# Porosity that keeps a mixed-mode crack in the separation layer

## Setting and conventions

- Two silicon wafers of unequal thickness are joined through a thin porous layer and wedged apart. The crack runs in the layer. The unequal arms give it a shear component.
- Model: plane strain, linear elasticity, isotropic and homogeneous material. The layer has the moduli of the wafers, so it enters through its toughness alone.
- $K_I>0$ and $K_{II}$ are the stress intensity factors of the straight crack, and $t=\tan\psi=K_{II}/K_I$ is small. Positive $K_{II}$ means positive $\sigma_{xy}$ ahead of the tip.
- The crack occupies $y=0$, $x<0$. A kink of length $s$ leaves the origin at angle $\theta$, counted counterclockwise from $+x$. Its own factors are $k_I$, $k_{II}$.
- Length scales: layer thickness $\ll s\ll$ crack length and wafer thickness. The kink then sees the $K$ field, and the contribution of the non-singular stress, proportional to $\sqrt s$, drops out as $s\to0$.
- With Young's modulus $E$, Poisson ratio $\nu$, shear modulus $\mu$ and $E'=E/(1-\nu^2)=2\mu/(1-\nu)$,

$$G=\frac{K_I^2+K_{II}^2}{E'},\qquad G_k(\theta)=\frac{k_I^2+k_{II}^2}{E'} .$$

- Toughness: $G_c$ in the wafers, equal in all directions; $(1-P)G_c$ in the layer of porosity $P$.

**Claim.** To second order in $t$,

$$\max_\theta G_k=G\,(1+2\tan^2\psi),\qquad P>2\tan^2\psi\ \text{ keeps the crack in the layer.}$$

"Second order" counts $\theta$ and $t$ as equally small.

Complex notation for both routes: $z=x+iy$, $K=K_I-iK_{II}$, $k=k_I-ik_{II}$. The potentials $\varphi,\chi$ give

$$\sigma_{xx}+\sigma_{yy}=4\,\mathrm{Re}\,\varphi_z,\qquad \sigma_{yy}-\sigma_{xx}+2i\sigma_{xy}=2(\bar z\varphi_{zz}+\chi_z),$$

and a traction-free crack requires $\varphi+z\overline{\varphi_z}+\overline{\chi}=0$ on its faces, after a choice of constants.

## Route 1: conformal map and iteration

**Map.** Put $m=\theta/\pi$. The upper half-plane of $\zeta$ goes to the exterior of the kinked crack by

$$z=\omega(\zeta)=-(\zeta+1-m)^{1-m}(\zeta-1-m)^{1+m}.$$

On the real axis, $\omega$ has argument $\pm\pi$ outside the interval $(m-1,\,m+1)$: these are the main faces. Inside the interval the argument is $\pi m=\theta$: this is the kink. Differentiation of the logarithm gives

$$\frac{\omega}{\omega'}=Q(\zeta)=\frac{(\zeta-m)^2-1}{2\zeta}.$$

So $\omega'(0)=0$, and $\zeta=0$ is the kink tip. The kink length is $s=|\omega(0)|=(1-m)^{1-m}(1+m)^{1+m}$.

**Boundary condition.** $Q$ is real on the axis. There $\omega=\overline\omega$ on the main faces and $\omega=e^{2i\theta}\,\overline\omega$ on the kink. With $\varepsilon=e^{2i\theta}-1$,

$$\varphi+\big[Q\,\overline{\varphi'}+\overline\chi\big]+\varepsilon\,Q\,\overline{\varphi'}\,\big|_{\text{kink}}=0 ,$$

where the prime is $d/d\zeta$ and the last term is present on the kink interval alone.

Write $\bar f(\zeta)=\overline{f(\bar\zeta)}$. The bracket continues analytically into the lower half-plane. Displacements are finite at the tip, so $\varphi$ has no pole at $\zeta=0$, and the poles of the other two terms cancel there. Move the line of integration below $0$: let $\Gamma$ run from $m-1$ to $m+1$ through the lower half-plane. A Cauchy integral with kernel $(\xi-\zeta)^{-2}$ keeps the part analytic above the line and removes the part analytic below it.

**Remote field.** Far away $\varphi\to K\sqrt z/\sqrt{2\pi}$ and $\sqrt z\to-i\zeta$, up to constants. Set $\varphi'=-iF/\sqrt{2\pi}$ with $F(\infty)=K$. Then

$$F(\zeta)=K+\frac{\varepsilon}{2\pi i}\int_\Gamma\frac{Q(\xi)\,\bar F(\xi)}{(\xi-\zeta)^2}\,d\xi .$$

**Tip.** In axes turned by $\theta$, $k=2\sqrt{2\pi}\lim\sqrt{(z-z_{\rm tip})e^{-i\theta}}\;\varphi_z$. From $\omega'=\omega/Q$ follows $\omega''(0)=-2se^{i\theta}/(1-m^2)$, hence

$$k=\lambda e^{-i\theta}F(0),\qquad \lambda=\sqrt{\frac{1-m^2}{s}}=1-m^2+\dots$$

**First iteration.** Replace $\bar F$ by $\overline K$. The required integral is

$$J(0)=\frac1{2\pi i}\int_\Gamma\frac{Q}{\xi^2}d\xi=\frac14-\frac{i}{2\pi}\left[\frac12\ln\frac{1+m}{1-m}+\frac{m}{1-m^2}\right]=\frac14-\frac{i\theta}{\pi^2}+\dots$$

To first order in $\theta$, with $\varepsilon=2i\theta$,

$$k=K-i\theta K+\tfrac{i\theta}{2}\overline K .$$

The real and negative imaginary parts are

$$k_I=K_I-\tfrac32\theta K_{II},\qquad k_{II}=K_{II}+\tfrac12\theta K_I .$$

**Second iteration.** $G_k$ also needs the $\theta^2$ term of $k_I$ for $K=K_I$. Set $K=1$. The first iterate at $m=0$ is $1+\varepsilon J_0(\zeta)$, where $Q_0=(\xi-1/\xi)/2$ and

$$J_0(\zeta)=\frac1{2\pi i}\int_\Gamma\frac{Q_0\,d\xi}{(\xi-\zeta)^2}=\frac14+\frac{D(\zeta)}{4\pi i},\quad D=\frac{d}{d\zeta}\big[(\zeta-\tfrac1\zeta)\,\ell\big],\quad \ell=\ln\frac{1-\zeta}{1+\zeta}.$$

Since $\varepsilon\bar\varepsilon=4\theta^2+\dots$, the second iteration adds $4\theta^2N$ to $F(0)$, with

$$N=\frac1{2\pi i}\int_\Gamma\frac{Q_0}{\xi^2}\Big(\frac14-\frac{D}{4\pi i}\Big)d\xi=\frac1{16}+\frac{M}{8\pi^2},\qquad M=\int_\Gamma\frac{Q_0D}{\xi^2}\,d\xi .$$

Integrate $M$ by parts. The end terms vanish, because $(\xi-1/\xi)\ell\to0$ at $\xi=\pm1$:

$$M=\tfrac12\int_\Gamma\big(\xi^{-1}-4\xi^{-3}+3\xi^{-5}\big)\,\ell\,d\xi .$$

Insert $\ell=-2\sum_{n\ge0}\xi^{2n+1}/(2n+1)$ and use $\int_\Gamma\xi^{2j}d\xi=2/(2j+1)$ for each integer $j$. The three integrals of $\xi^{-1}\ell$, $\xi^{-3}\ell$, $\xi^{-5}\ell$ are $-\pi^2/2$, $2$ and $4/3$. Therefore

$$M=-\frac{\pi^2}{4}-2,\qquad N=\frac1{32}-\frac1{4\pi^2}.$$

**Collect the $\theta^2$ terms of $k_I$** for $K=1$:

- from $\lambda$: $-1/\pi^2$;
- from $e^{-i\theta}$: $-1/2$;
- from $(-i\theta)$ times the first-order part $i\theta/2$ of $F(0)$: $+1/2$;
- from $\varepsilon J(0)$ with $\varepsilon=2i\theta-2\theta^2$: $-1/2+2/\pi^2$;
- from $4N$: $1/8-1/\pi^2$.

The terms in $1/\pi^2$ cancel and the sum is $-3/8$. Hence

$$\frac{k_I}{K_I}=1-\tfrac32\theta t-\tfrac38\theta^2,\qquad \frac{k_{II}}{K_I}=t+\tfrac12\theta ,$$

each to the order that $G_k$ requires.

**Release rate.** Square and add:

$$\frac{E'G_k}{K_I^2}=1+t^2-2\theta t-\tfrac12\theta^2 .$$

Its maximum lies at $\theta=-2t$ and equals $1+3t^2$. Division by $E'G/K_I^2=1+t^2$ gives

$$\frac{G_{k,\max}}{G}=1+2t^2 .$$

## Route 2: conservation of the energy-momentum flux

This route finds the sum $k_I^2+k_{II}^2$ without finding its two parts to second order.

**Balance.** With strain energy density $W$ and outward normal $n$, define on a contour

$$J_j=\int\big(Wn_j-\sigma_{il}n_l\,\partial_ju_i\big)\,dl .$$

In a homogeneous elastic body without body force the integrand is a flux with zero divergence. Apply this between a small circle about the kink tip and a large circle, each cut by the crack. On free faces the flux is $Wn_j$.

Project on the kink direction $e=(\cos\theta,\sin\theta)$:

- The kink faces have normals perpendicular to $e$ and contribute nothing.
- The small circle gives $J\cdot e=G_k$.
- At the kink corner the stress is less singular than $r^{-1/2}$, since the body angle on either side is below $2\pi$. A small arc there contributes nothing in the limit.
- The main faces have normals $\mp\hat y$ on the upper ($+$) and lower ($-$) side.

So

$$G_k=J_1^\infty\cos\theta+\sin\theta\Big[J_2^\infty+\int_{-\infty}^0(W^--W^+)\,dx\Big].$$

The factor $\sin\theta$ is the gain: the bracket is needed to first order alone.

**Face term.** Let $\rho=s-x$. At zeroth order the crack is straight, in pure mode I, with its tip at $x=s$. Call this stress $\sigma^I$. On its faces all in-plane components vanish, $\sigma^I_{xx}$ included. The kink moves the tip by $\theta s$ in $y$. The first-order change of stress is

$$\sigma^{(1)}=\sigma^{II}-\theta s\,\partial_y\sigma^I ,$$

where $\sigma^{II}$ is the mode II field of strength $K_{II}$. The proof has three steps:

1. On the tilted faces, the first-order traction from tilt and shift involves $\sigma^I_{xx}$ and its $x$ derivative, which are zero. So $\sigma^{(1)}$ must itself be traction-free on the straight faces.
2. Equilibrium gives $\partial_y\sigma^I_{yy}=-\partial_x\sigma^I_{xy}=0$ and $\partial_y\sigma^I_{xy}=-\partial_x\sigma^I_{xx}=0$ there. The proposed field is traction-free.
3. It has the $\rho^{-3/2}$ singularity of a shifted tip and the prescribed remote $K_{II}$. Any remaining traction-free field would be no more singular than $\rho^{-1/2}$ at the tip and would fall faster than $\rho^{-1/2}$ far away, so it is zero.

On the main faces this reads

$$\sigma_{xx}^\pm=\mp\frac{1}{\sqrt{2\pi\rho}}\Big(2K_{II}+\frac{\theta sK_I}{\rho}\Big).$$

The two sides differ in sign alone. As $W=\sigma_{xx}^2/(2E')$ on a free face, $W^+=W^-$ through second order. The face term leaves $G_k$ unchanged at second order.

**Remote circle.** Let $\Phi=\varphi_z$, $X=\chi_z$ and $B=\bar z\Phi'+X$, where the prime now means $d/dz$, and let $\varkappa=3-4\nu$. On a counterclockwise arc,

$$(n_1-in_2)\,dl=i\,d\bar z,\qquad (t_x+it_y)\,dl=-i\big[(\Phi+\overline\Phi)\,dz+\overline B\,d\bar z\big],$$

where $t_x,t_y$ are tractions. The displacement $w=u_x+iu_y$ obeys

$$2\mu\,\partial_zw=\varkappa\Phi-\overline\Phi,\qquad 2\mu\,\partial_z\overline w=-B,$$

and the energy density is $2\mu W=\tfrac12(\varkappa-1)(\Phi+\overline\Phi)^2+|B|^2$. Insert these in $J_1-iJ_2$. The terms in $|B|^2$ cancel, and $(\varkappa+1)/(2\mu)=4/E'$ factors out:

$$J_1-iJ_2=\frac{4i}{E'}\int\Big[\tfrac12\big(\overline\Phi^{\,2}-\Phi^2\big)d\bar z-\Phi B\,dz\Big].$$

Since $\tfrac12\Phi^2d\bar z+\bar z\Phi\Phi'dz=\tfrac12d(\bar z\Phi^2)$,

$$J_1-iJ_2=\frac{4i}{E'}\Big[\tfrac12\int\overline\Phi^{\,2}d\bar z-\tfrac12\big[\bar z\Phi^2\big]-\int\Phi X\,dz\Big].$$

For the remote $K$ field let $A=K/\sqrt{2\pi}$. The free-face condition gives

$$\Phi=\frac{A}{2\sqrt z},\qquad X=\frac{\overline A-A/2}{2\sqrt z}.$$

From polar angle $-\pi$ to $\pi$ the end term is zero, and the two integrals are $-\tfrac{\pi i}{2}\overline A^2$ and $\tfrac{\pi i}{2}(|A|^2-\tfrac12A^2)$. The result is

$$J_1^\infty=\frac{K_I^2+K_{II}^2}{E'},\qquad J_2^\infty=-\frac{2K_IK_{II}}{E'} .$$

The same evaluation in the axes of the kink tip gives $J\cdot e=(k_I^2+k_{II}^2)/E'$, as used in the balance.

**Release rate.** Through second order,

$$\frac{G_k}{G}=\cos\theta-\frac{2t}{1+t^2}\sin\theta\;\to\;1-\tfrac12\theta^2-2t\theta .$$

The maximum is again at $\theta=-2t$, with value $1+2t^2$.

## From release rate to porosity

While the crack advances in the layer, $G=(1-P)G_c$. A kink into a wafer needs $G_c$. It is excluded in every direction if $G_{k,\max}<G_c$:

$$(1-P)(1+2t^2)<1\quad\Longleftrightarrow\quad P>\frac{2t^2}{1+2t^2}=2t^2+O(t^4).$$

To the order derived, the condition is

$$\boxed{P>2\tan^2\psi}$$

Neither $E'$ nor $G_c$ appears: both energies scale with them in the same way.

The best kink turns further from $\theta=0$ and gains more energy as $\psi$ grows, yet all three maxima stay below the level needed to enter a wafer. The curves show the second-order ratio $G_k/G=1-\tfrac12\theta^2-2t\theta$ against the kink angle for $\psi=$ 4°, 8° and 12°. The horizontal line is that level, $G_c/G=1/(1-P)$, for an assumed porosity of 0.1.

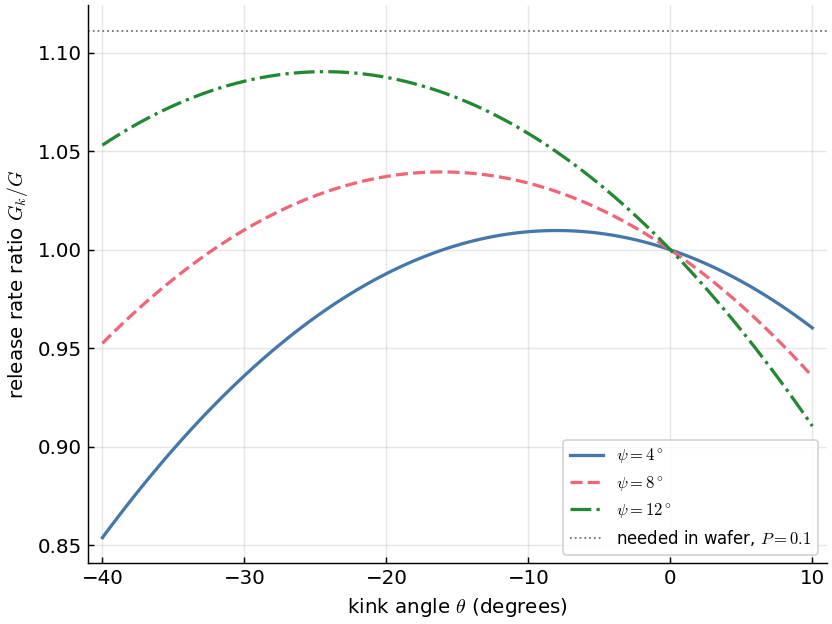

## Numbers for the wedge opening

At $\psi=$ 8° the ratio is $t=$ 0.141. The second-order formulas give:

| $\psi$ (degrees) | kink angle $-2t$ (degrees) | $G_{k,\max}/G$ | least porosity $2t^2$ |
|---|---|---|---|
| 4 | −8.01 | 1.010 | 0.00978 |
| 8 | −16.1 | 1.040 | 0.0395 |
| 12 | −24.4 | 1.090 | 0.0904 |

Take a layer with an assumed porosity of 0.1.

- At $\psi=$ 8° the best kink receives 0.936 of $G_c$. This is below 1, so the crack stays in the layer.
- The same layer meets the criterion up to $\tan\psi=\sqrt{P/2}$, which is $\psi=$ 12.6°.

The compiled constants of silicon (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. They give $2C_{44}/(C_{11}-C_{12})=$ 1.56, where an isotropic solid has 1. The porosities above therefore belong to the isotropic model.

## What each route assumes

**Both routes**

- Plane strain, linear isotropic elasticity, and equal moduli in layer and wafers.
- Traction-free faces and an open kink, $k_I>0$.
- Layer thickness $\ll s\ll$ crack length and wafer thickness.
- Small $\theta$ and $t$, with terms kept through second order.

The step to porosity adds two premises: the layer toughness is $(1-P)G_c$, and the wafer toughness is the same in all directions.

**Route 1**

- The stress derives from two analytic potentials, and the kinked crack is the image of the real axis under an explicit map.
- The integral equation is solved by iteration in $\varepsilon=e^{2i\theta}-1$. Two iterations supply the second order.
- It yields $k_I$ and $k_{II}$ separately.

**Route 2**

- The energy-momentum flux is conserved, which needs a homogeneous body without body force.
- The stress on the main faces has a regular first-order expansion in $\theta$ and $t$.
- It needs the kinked field to first order, and it yields the sum $k_I^2+k_{II}^2$.